## Charge freezing and residual charge of particles in an afterglow

**Conventions and premises.** A sphere of radius $a$ carries the charge $Ze$, with $e>0$. Its charge is a continuous mean value, described by

$$z=-\frac{Z}{N_T},\qquad N_T=\frac{4\pi\varepsilon_0 a kT}{e^2},$$

so $z>0$ means a negative particle. At $t=0$ the electrons have relaxed to the gas temperature $T$, which the ions share. Both species are Maxwellian far from the sphere, the ions are singly charged, and every electron or ion that strikes the sphere is absorbed. Emission and image forces are left out. The radius is small against the Debye length and the ion mean free path, so collection is collisionless and orbital-motion-limited. Particles are dilute enough that their charge and their plasma consumption do not enter the plasma balance. Plasma is lost at the walls alone, and the particle rests at the vessel centre.

### Problem 1. Equilibrium charge

Find $z$ for equal electron and ion densities, $n_e=n_i=n$.

**Solution.** For kinetic energy $xkT$, energy and angular-momentum conservation give the collection cross sections $\pi a^2(1+z/x)$ for ions and $\pi a^2(1-z/x)$ for electrons with $x>z$. Flux averaging uses the weight $x e^{-x}$:

$$\int_0^\infty (x+z)e^{-x}dx=1+z,\qquad \int_z^\infty (x-z)e^{-x}dx=e^{-z}.$$

With mean speeds $v_{i,e}=\sqrt{8kT/\pi m_{i,e}}$, the collection rates are

$$J_i=\pi a^2 n_i v_i(1+z),\qquad J_e=\pi a^2 n_e v_e e^{-z}.$$

Setting them equal at $n_e=n_i$ gives

$$(1+z_0)e^{z_0}=\sqrt{m_i/m_e},\qquad z_0=W\!\left(\mathrm e\sqrt{m_i/m_e}\right)-1,$$

where $W$ is the Lambert function and $\mathrm e$ the base of natural logarithms. The equilibrium charge is $Z_0=-z_0N_T$. It does not depend on $n$: a falling density leaves it unchanged as long as $n_e=n_i$.

### Problem 2. Charging frequency

How fast does a small deviation from $z_0$ decay at fixed $n$?

**Solution.** Charge conservation gives $dz/dt=(J_e-J_i)/N_T$. Using $v_e=v_i(1+z_0)e^{z_0}$,

$$\frac{dz}{dt}=g\left[n_e(1+z_0)e^{z_0-z}-n_i(1+z)\right],\qquad g=\frac{\pi a^2v_i}{N_T}=\frac{a e^2v_i}{4\varepsilon_0kT}.$$

For $n_e=n_i=n$, the derivative of the right side at $z_0$ is $-gn(2+z_0)$. Hence the deviation decays at the rate

$$\nu_{ch}(n)=g n(2+z_0)=\frac{a e^2 n v_i}{4\varepsilon_0kT}(2+z_0).$$

### Problem 3. Plasma decay and the freezing density

Let the ions have diffusion coefficient $D$ and mobility $eD/kT$. Take the limit of infinitely mobile electrons. At the centre, each density present has zero gradient and obeys $\nabla^2n=-n/\Lambda^2$, where $\Lambda$ is the diffusion length. Find the decay time and the density at which the charge freezes.

**Solution.** The electrons are in force balance, $eE=-kT\,\nabla n_e/n_e$. At the centre this gives

$$\nabla\!\cdot\!E=\frac{kT}{e\Lambda^2}.$$

Ion continuity then reads

$$\frac{dn_i}{dt}=D\nabla^2n_i-\frac{eD}{kT}n_i\nabla\!\cdot\!E=-\frac{2D}{\Lambda^2}n_i,$$

so $n_i=n_0e^{-t/\tau_L}$ with $\tau_L=\Lambda^2/2D$.

While $n_e\simeq n_i=n$, the charging still to come after time $t$ is

$$\int_t^\infty\nu_{ch}\,dt'=\nu_{ch}(n(t))\,\tau_L.$$

A small deviation present at $t$ is therefore reduced by the factor $\exp[-\nu_{ch}(n)\tau_L]$ in all later time. Freezing is defined by setting this exponent to 1:

$$n^*=\frac{4\varepsilon_0kT}{e^2 a v_i(2+z_0)\tau_L}\propto\frac{1}{a\tau_L}\quad\text{at fixed }T\text{ and }m_i.$$

### Problem 4. Loss of the electrons

When do the electrons run out, and how far has the charge moved by then?

**Solution.** Gauss's law with the field of Problem 3 requires the net density

$$n_i-n_e=n_t,\qquad n_t=\frac{\varepsilon_0kT}{e^2\Lambda^2}.$$

With the one-species Debye length $\lambda_D=\sqrt{\varepsilon_0kT/e^2n_i}$, the relative charge imbalance is $n_t/n_i=\lambda_D^2/\Lambda^2$. The ambipolar stage ends at $\lambda_D=\Lambda$, where $n_i=n_t$ and $n_e=0$.

Let $l$ be the ion mean free path defined by $D=v_il/3$. The order of freezing and electron loss follows from

$$b\equiv\frac{n_t}{n^*}=\nu_{ch}(n_t)\tau_L=\frac{3(2+z_0)}{8}\,\frac al .$$

Freezing comes first if $b<1$. The vessel size has cancelled.

Now put $u=n_i/n_t$ and $\delta=z_0-z$. Since $du/dt=-u/\tau_L$, the charge equation to first order in $\delta$ is

$$\frac{d\delta}{du}=b\,\delta-\frac{s}{u}(1+\delta),\qquad s=\frac{1+z_0}{2+z_0}\,b .$$

For $\delta\ll1$, the factor $1+\delta$ becomes 1. The solution that starts from equilibrium at large $u$ is

$$\delta(u)=s\int_u^\infty\frac{e^{-b(w-u)}}{w}\,dw .$$

At the end of the ambipolar stage it equals

$$\delta_1=s\,e^{b}E_1(b),\qquad E_1(b)=\int_b^\infty \frac{e^{-q}}{q}\,dq .$$

This tends to zero as $b\to0$: early freezing preserves the equilibrium charge.

### Problem 5. The remaining ions and the sign

After the electrons have gone, the ions diffuse and repel one another. Find the residual charge.

**Solution.** Gauss's law now gives $\nabla\!\cdot\!E=en_i/\varepsilon_0$ at the centre, hence

$$\frac{dn_i}{dt}=-\frac{D}{\Lambda^2}n_i\left(1+\frac{n_i}{n_t}\right).$$

At $n_i=n_t$ this rate joins the ambipolar one continuously. The total ion exposure is

$$X=g\int n_i\,dt=\frac{g n_t\Lambda^2}{D}\int_0^1\frac{du}{1+u}=\frac{3\ln2}{4}\,\frac al .$$

Let the particle enter this stage with $z_1=z_0-\delta_1\ge0$. While it is negative, $dz=-(1+z)\,dG$, where $G$ is the exposure so far. Once it is positive, the ions are repelled and $dz=-e^{z}dG$. Integration gives

$$z_\infty=\begin{cases}(1+z_1)e^{-X}-1, & X\le\ln(1+z_1),\\[2pt]-\ln\!\left[1+X-\ln(1+z_1)\right], & X>\ln(1+z_1).\end{cases}$$

The residual charge is $Z_\infty=-N_Tz_\infty$. The excess ions reduce a negative charge, neutralise it at $X=\ln(1+z_1)$, and reverse it beyond. Both $b$ and $X$ are proportional to $a/l$. In the collisionless limit $a/l\to0$ the charge therefore stays at $Z_0$, and its sign stays negative.

### Problem 6. Carbon particles in a nitrogen afterglow

Carbon particles of diameter 200 nm float in N$_2$ at 50 Pa. Find their residual charge.

**Solution.** The radius is $a=$ 100 nm. The model assumes N$_2^+$ ions of mass 28 amu, a temperature of 300 K, a diffusion length of 1 cm and an initial density of 10¹⁵ m$^{-3}$. The mean free path follows from $l=kT/(p\sigma)$ with an assumed ion–neutral cross section $\sigma=$ 10⁻¹⁸ m$^2$. Carbon enters through the absorbing surface alone.

The premises on length scales can be checked first: $a/l=$ 0.00121 and, at the initial density, $a/\lambda_D=$ 0.00265.

| Quantity | Value |
|---|---|
| Equilibrium potential $z_0$ | 3.84 |
| Charge unit $N_T$ | 1.80 |
| Equilibrium charge $Z_0$ | −6.90 |
| Ion diffusion coefficient $D$ | 0.0132 m$^2$/s |
| Decay time $\tau_L$ | 3.80 ms |
| Initial $\nu_{ch}\tau_L$ | 185 |
| Freezing density $n^*$ | 5.40 × 10¹² m$^{-3}$ |
| Electron-loss density $n_t$ | 1.43 × 10¹⁰ m$^{-3}$ |
| Freezing time $\tau_L\ln(n_0/n^*)$ | 19.8 ms |
| Electron-loss time $\tau_L\ln(n_0/n_t)$ | 42.4 ms |

The initial $\nu_{ch}\tau_L$ exceeds 1, so the charge first follows equilibrium. It then freezes before the electrons are lost, with $b=$ 0.00264. The gradual loss of electrons changes $z$ by $\delta_1=$ 0.0118, which is small against 1 as Problem 4 requires. The remaining ions supply an exposure $X=$ 6.28 × 10⁻⁴, whereas neutralisation would need $\ln(1+z_1)=$ 1.58. The first branch of Problem 5 applies:

$$Z_\infty=-N_T\left[(1+z_0-\delta_1)e^{-X}-1\right].$$

Its value is $Z_\infty=$ −6.87. The late ions and the missing electrons together have removed 0.0266 elementary charges from the magnitude of the mean charge. In this model the particles leave the afterglow negative, with a charge set by the gas temperature and the radius before the ambipolar stage ends.

The mean charge, with $\delta(u)$ from Problem 4, is set against the charge that would balance $J_e$ and $J_i$ at the momentary densities, up to shortly before the electrons are lost. Both curves are for particles of 200 nm diameter at 50 Pa and 300 K, with $\Lambda=$ 1 cm and $n_0=$ 10¹⁵ m$^{-3}$. They start together, but as the electrons run out the balancing charge climbs steeply towards zero, while the mean charge, frozen since 19.8 ms, hardly moves.

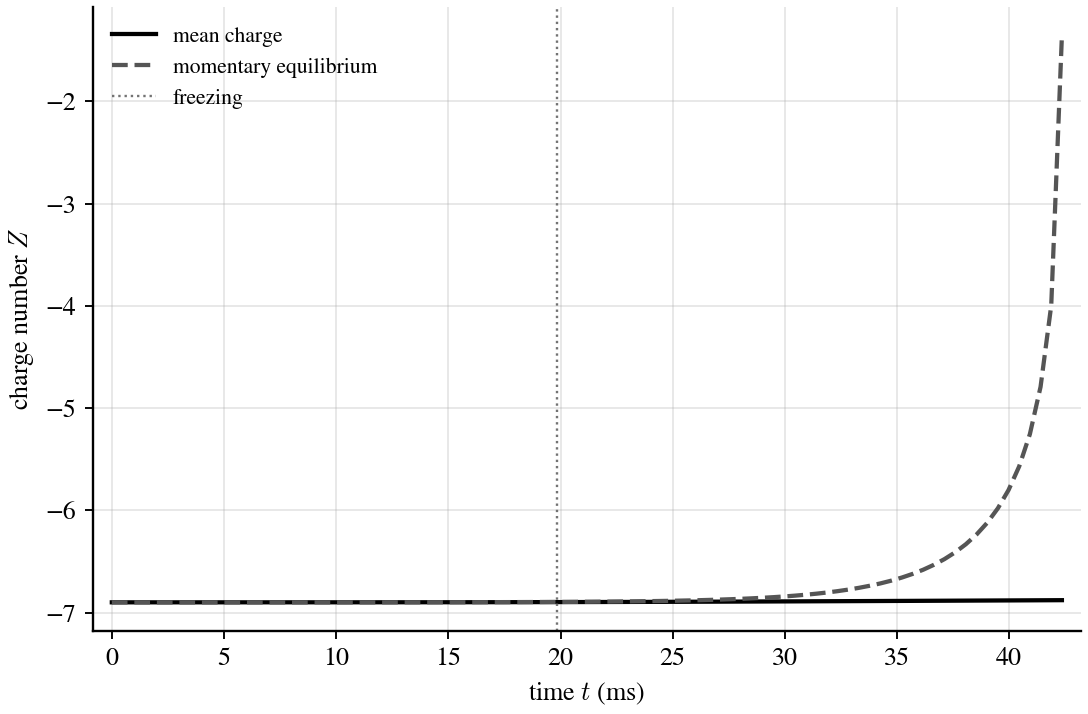

